The Herman–Kluk prefactor and the response of a zero-point phase

A harmonic oscillator in its ground state acquires the phase factor exp(−iωt/2), although the classical trajectory at the bottom of the well neither moves nor gathers action. We first find where a propagator built from classical trajectories keeps this phase. We then ask how the phase responds to changes in a model of the N₂ stretch.

1. The frozen Gaussian propagator

Take one coordinate x with mass μ and the time-independent Hamiltonian H = p²/(2μ) + V(x). For a fixed width parameter γ > 0, define

⟨x|q p⟩ = (γ/π)^(1/4) exp[−γ(x − q)²/2 + ip(x − q)/ħ].  (1)

These coherent states resolve the identity: ∫ dq dp/(2πħ) |q p⟩⟨q p| = 1. The classical trajectory that starts at (q, p) reaches (q_t, p_t) at time t. Its action S_t is the time integral of kinetic minus potential energy, and at fixed t it obeys dS_t = p_t dq_t − p dq. The stability matrix M has the elements

M_qq = ∂q_t/∂q,  M_qp = ∂q_t/∂p,  M_pq = ∂p_t/∂q,  M_pp = ∂p_t/∂p,

and det M = 1 by Liouville's theorem.

The Herman–Kluk approximation to exp(−iHt/ħ) carries each Gaussian along its trajectory with γ frozen:

K_t = ∫ dq dp/(2πħ) |q_t p_t⟩ C_t exp(iS_t/ħ) ⟨q p|,  (2)

C_t² = ½ [M_qq + M_pp − iħγM_qp + iM_pq/(ħγ)].  (3)

To fix the square root, use the dimensionless variables u = (√γ q, p/(ħ√γ)). In them the stability matrix becomes N, with rows (M_qq, ħγM_qp) and (M_pq/(ħγ), M_pp), and det N = 1. Equation (3) gives

4|C_t|⁴ = (N₁₁ + N₂₂)² + (N₁₂ − N₂₁)² = 2 + tr(NᵀN).  (4)

Since tr(NᵀN) − 2 = (N₁₁ − N₂₂)² + (N₁₂ + N₂₁)², we have |C_t| ≥ 1. The prefactor therefore never vanishes, and we define it as the root that starts at C₀ = 1 and is continuous in t.

2. Why the prefactor has this form

Let V be a polynomial of degree at most two. Then M and C_t do not depend on the starting point, and the integrand of ⟨x|K_t|x′⟩ contains exp Φ with an exponent quadratic in q and p:

Φ = −γ(x − q_t)²/2 + ip_t(x − q_t)/ħ + iS_t/ħ − γ(x′ − q)²/2 − ip(x′ − q)/ħ.

With the differential of S_t given above,

dΦ = (x − q_t)(γ dq_t + i dp_t/ħ) + (x′ − q)(γ dq − i dp/ħ).

For M_qp ≠ 0 one trajectory has q = x′ and q_t = x. There dΦ vanishes and Φ = iS_cl/ħ, where S_cl is the classical action from x′ to x.

Write a = γM_qq + iM_pq/ħ and b = γM_qp + iM_pp/ħ, so that det M = 1 becomes bM_qq − aM_qp = i/ħ. The matrix B of second derivatives of −Φ has the elements

B_qq = γ + aM_qq,  B_qp = B_pq = aM_qp,  B_pp = bM_qp.

Its real part is positive definite for M_qp ≠ 0, so the integral converges. Its determinant is

det B = M_qp(γb + ia/ħ) = 2iγM_qp C_t²/ħ.  (5)

The Gaussian integral contributes 2π/√(det B), and the factor C_t in this root cancels the prefactor:

⟨x|K_t|x′⟩ = (2πiħM_qp)^(−1/2) exp(iS_cl/ħ).  (6)

This is the Van Vleck kernel, which is the quantum propagator of a quadratic Hamiltonian. The overall sign follows from continuity: K₀ = 1, and the matrix elements of K_t between Gaussians are continuous in t, also where M_qp passes through zero. Hence K_t = exp(−iHt/ħ) exactly for quadratic V and every γ > 0. Equation (3) is the choice that removes the arbitrary width from the result.

3. Where the zero-point phase resides

Now set V = kx²/2, with k > 0, ω = √(k/μ) and φ = ωt. Energies are measured from the bottom of this well. The classical motion gives M_qq = M_pp = cos φ, M_qp = sin φ/(μω) and M_pq = −μω sin φ. The ground state |0⟩ is the Gaussian (1) with q = p = 0 and width parameter γ₀ = μω/ħ. With g = γ/γ₀, equation (3) becomes

C_t² = cos φ − iκ sin φ,  κ = (g + 1/g)/2 ≥ 1.  (7)

Consider the return amplitude A of the centred Gaussian |0 0⟩ of width parameter γ. Integration over x gives the overlap

⟨0 0|q p⟩ = exp[−|u|²/4 − ipq/(2ħ)].

Along a trajectory d(pq)/dt equals twice the Lagrangian, so S_t = (p_t q_t − pq)/2. This action cancels the phases of the two overlaps in ⟨0 0|K_t|0 0⟩ and leaves a positive integrand:

A = C_t ∫ d²u/(2π) exp[−uᵀ(1 + NᵀN)u/4] = 2C_t/√det(1 + NᵀN).

Because det(1 + NᵀN) = 2 + tr(NᵀN), equation (4) yields

A = C_t/|C_t|².  (8)

We write A = |A| exp(−iθ) and C_t = |C_t| exp(−iθ_C), and follow the phase lags θ and θ_C continuously from zero. Equation (8) says that θ = θ_C for this state. For the matched width g = 1, the state is the ground state and

A = C_t = exp(−iωt/2).  (9)

The whole zero-point phase thus resides in the prefactor. After one period C_t² has returned to 1, while the continuous root has reached −1.

For general g, factor (7) as exp(−iφ)[cos²φ + κ sin²φ − i(κ − 1) sin φ cos φ]. The bracket has a positive real part, so the principal arctangent applies:

θ_C = φ/2 + δ,  δ = ½ arctan[(κ − 1) sin φ cos φ/(cos²φ + κ sin²φ)],  (10)

|C_t|⁴ = cos²φ + κ² sin²φ.  (11)

The lag is a steady drift φ/2 plus a bounded oscillation δ.

4. The question

Model the N₂ stretch as a non-rotating harmonic oscillator with an assumed force constant k = 2300 N/m. All numbers below belong to this model. The atomic masses are 14.003074 amu for ¹⁴N and 15.000109 amu for ¹⁵N.

For ¹⁴N₂ the reduced mass is 7.002 amu. Then ω = 4.45 × 10¹⁴ s⁻¹, the period is 14.1 fs, the zero-point energy is 146 meV and γ₀ = 490 Å⁻². At t = 100 fs, or 7.08 periods, the lag is θ₀ = ωt/2 = 22.24 rad.

In which direction, and by how much, do θ_C and θ change at this time if we alter (a) the width of the Gaussians, (b) the isotope, (c) the force constant, suddenly, or (d) the potential, by adding a constant force?

(a) Narrower or wider Gaussians

Reasoning. The width does not occur in H, and (6) does not contain it, so the lag of the ground state cannot change. The prefactor can. By (7), C_t² moves on an ellipse with semi-axis 1 along the real direction and κ along the imaginary direction. Stretching the unit circle in this way turns each point towards the imaginary axis. The lag θ_C should therefore exceed φ/2 in the first quarter of a period and fall below it in the second. As κ is unchanged by g → 1/g, narrowing and widening by the same factor have the same effect, which is of second order in g − 1.

Calculation. With τ = tan φ, the argument of the arctangent in (10) is (κ − 1)τ/(1 + κτ²). It peaks at τ = 1/√κ, where the angle has the sine (κ − 1)/(κ + 1). Hence

δ_max = ½ arcsin[(g − 1)²/(g + 1)²].  (12)

For g = 2, and for its reciprocal, κ = 1.25 and δ_max = 0.0557 rad. For g = 4, δ_max grows to 0.184 rad. The chosen time lies in the first quarter of a period, and for g = 2 the shift is positive as predicted: δ = +0.0493 rad, with |C_t| = 1.030.

The ground state now differs from |0 0⟩, so (8) does not describe it. Since ⟨0|K_t|0⟩ is still exp(−iφ/2), the phase-space integral that multiplies C_t must equal exp(iδ)/|C_t|. It undoes both the extra lag and the extra modulus, and Δθ = 0.

The plot below shows the extra lag δ of the prefactor from (10) for the matched width and for g = 2 and g = 4 or their reciprocals, over half a period, after which δ repeats. With a mismatched width, δ is positive in the first quarter of a period and negative in the second, and its peak grows from 0.0557 rad to 0.184 rad and comes earlier as g goes from 2 to 4. The vertical line marks where t = 100 fs falls within its period.

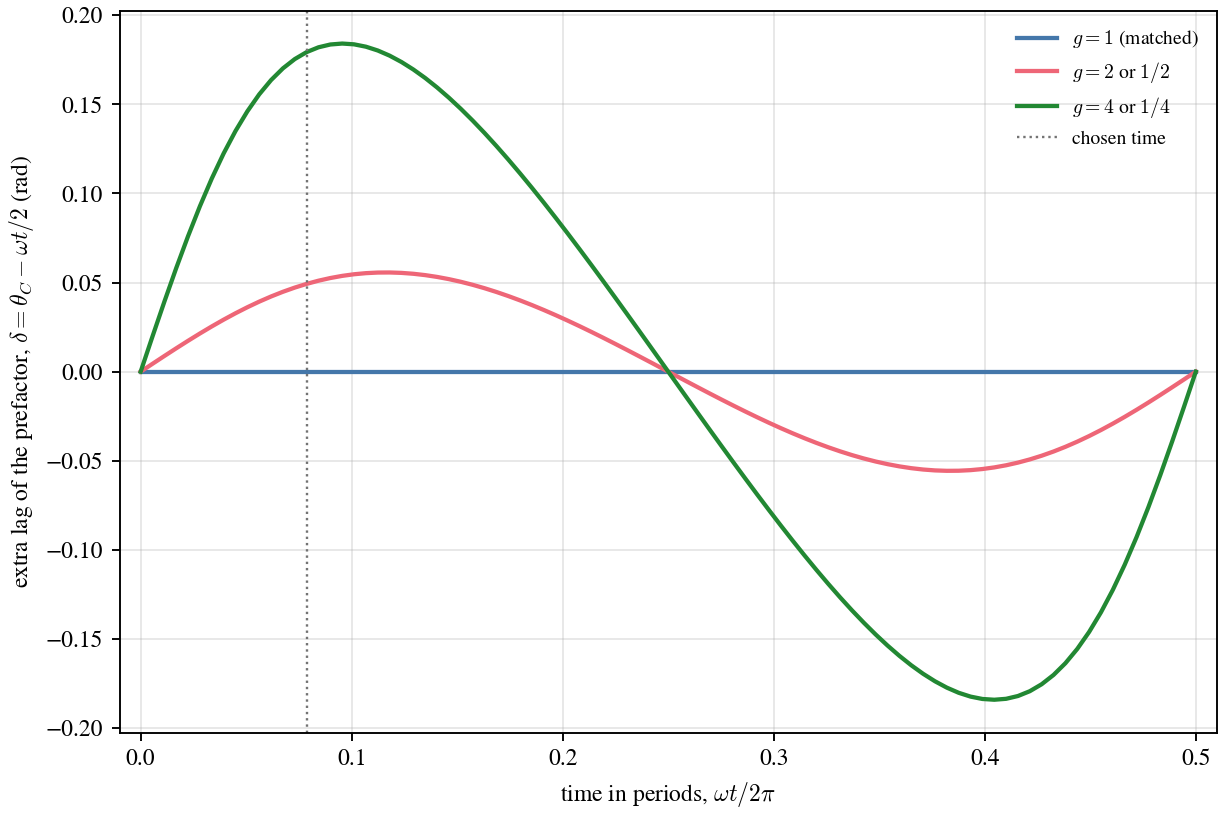

(b) A heavier isotope

Reasoning. Keep k fixed, and let each molecule start in its own ground state, with γ matched to it. A larger mass slows the rotation of C_t², so the lag decreases. From ω ∝ μ^(−1/2), the first-order estimate is Δθ ≈ −θ₀Δμ/(2μ). This function of μ is convex, so the full shift should be smaller in magnitude than the estimate.

Also, 1/μ is the sum of the two inverse atomic masses. The value of ω² for ¹⁴N¹⁵N is therefore the mean of the values for ¹⁴N₂ and ¹⁵N₂. The square root is concave, so replacing one atom should give less than half the shift of replacing both.

Calculation. With the new reduced mass μ′ and frequency ω′, equation (9) gives

Δθ = Δθ_C = θ₀[√(μ/μ′) − 1].  (13)

For ¹⁵N₂ the reduced mass rises by 7.12 percent. The estimate is −0.792 rad, and (13) gives −0.752 rad. For ¹⁴N¹⁵N the shift is −0.373 rad, a fraction 0.496 of that value. These shifts grow in proportion to time. The amplitudes of ¹⁴N₂ and ¹⁵N₂ first have opposite signs at t = 2π/(ω − ω′) = 418 fs.

If γ were left at its ¹⁴N₂ value for ¹⁵N₂, the mismatch would be g = √(μ/μ′) = 0.966. By (12), this adds at most 1.48 × 10⁻⁴ rad to θ_C, and by (a) it adds nothing to θ.

(c) A sudden change of the force constant

Reasoning. Prepare ¹⁴N₂ in its ground state, and change k to k(1 + ε) at t = 0, with ε > −1. By the virial theorem the mean potential energy before the change is ħω/4, so the mean energy changes by εħω/4. This suggests Δθ ≈ εθ₀/2: stiffening increases the lag and softening reduces it. The frequency is concave in k, so softening should have the larger effect for equal |ε|. The state is no longer stationary, and the return probability |A|² can drop. It cannot rise above 1 for either sign of ε, so its change has no term linear in ε.

Calculation. Keep γ at the old γ₀, so that the initial state is |0 0⟩ and (8) applies. The new well has ω′ = ω√(1 + ε), and relative to it

g = 1/√(1 + ε),  κ = (2 + ε)/(2√(1 + ε)).

With φ = ω′t in (10) and (11),

Δθ = θ₀[√(1 + ε) − 1] + δ,  |A|² = (cos²φ + κ² sin²φ)^(−1/2).  (14)

Here δ is part of the amplitude itself, because the mismatch lies between the initial state and the well. At short times the lag grows at the rate κω′/2 = ω(2 + ε)/4, which is the mean energy divided by ħ, as the reasoning supposed. Averaged over a period, the rate is ω′/2, set by the new zero-point energy. The return probability has the minimum 1/κ, whose expansion begins as 1 − ε²/8.

For ε = ±0.1 the first-order estimate is ±1.112 rad. Equation (14) gives +1.085 rad for stiffening and -1.141 rad for softening. The oscillating part δ is bounded by 2.84 × 10⁻⁴ rad and 3.47 × 10⁻⁴ rad, respectively, so the drift dominates. The largest losses of return probability, 1 − 1/κ, are 0.00113 and 0.00139, against ε²/8 = 0.00125.

(d) A constant force

Reasoning. Add −fx to the original potential, and let the molecule start in the ground state of the displaced well. The stability matrix depends on the curvature of V, which is unchanged, so the prefactor cannot respond. The bottom of the well is lowered for either sign of f. The lag should therefore decrease, by an amount even in f, and the change must enter through the action.

Calculation. With y = x − f/k, the potential is ky²/2 − f²/(2k). In terms of y, the Gaussians and trajectories are those of the original problem, while every action gains the same term f²t/(2k). This term comes out of the integral (2) as a common phase factor:

Δθ_C = 0,  Δθ = −f²t/(2kħ).  (15)

A force f = 0.5 eV/Å displaces the minimum by 0.348 pm and lowers it by 0.871 meV. The lag changes by −0.132 rad.

5. The responses compared

At t = 100 fs, the shifts from the matched ¹⁴N₂ reference are, in radians:

Change | Prefactor, Δθ_C | Amplitude, Δθ
Width, g = 2 | +0.049 | 0
Isotope, ¹⁴N¹⁵N | -0.373 | -0.373
Isotope, ¹⁵N₂ | -0.752 | -0.752
Stiffening, ε = +0.1 | +1.085 | +1.085
Softening, ε = −0.1 | -1.141 | -1.141
Force, f = 0.5 eV/Å | 0 | -0.132

Mass and curvature act on the stability matrix, and their effect passes through C_t into the amplitude. A constant force acts through S_t and leaves C_t unchanged. The width of the Gaussians changes C_t, and the phase-space integral cancels that change.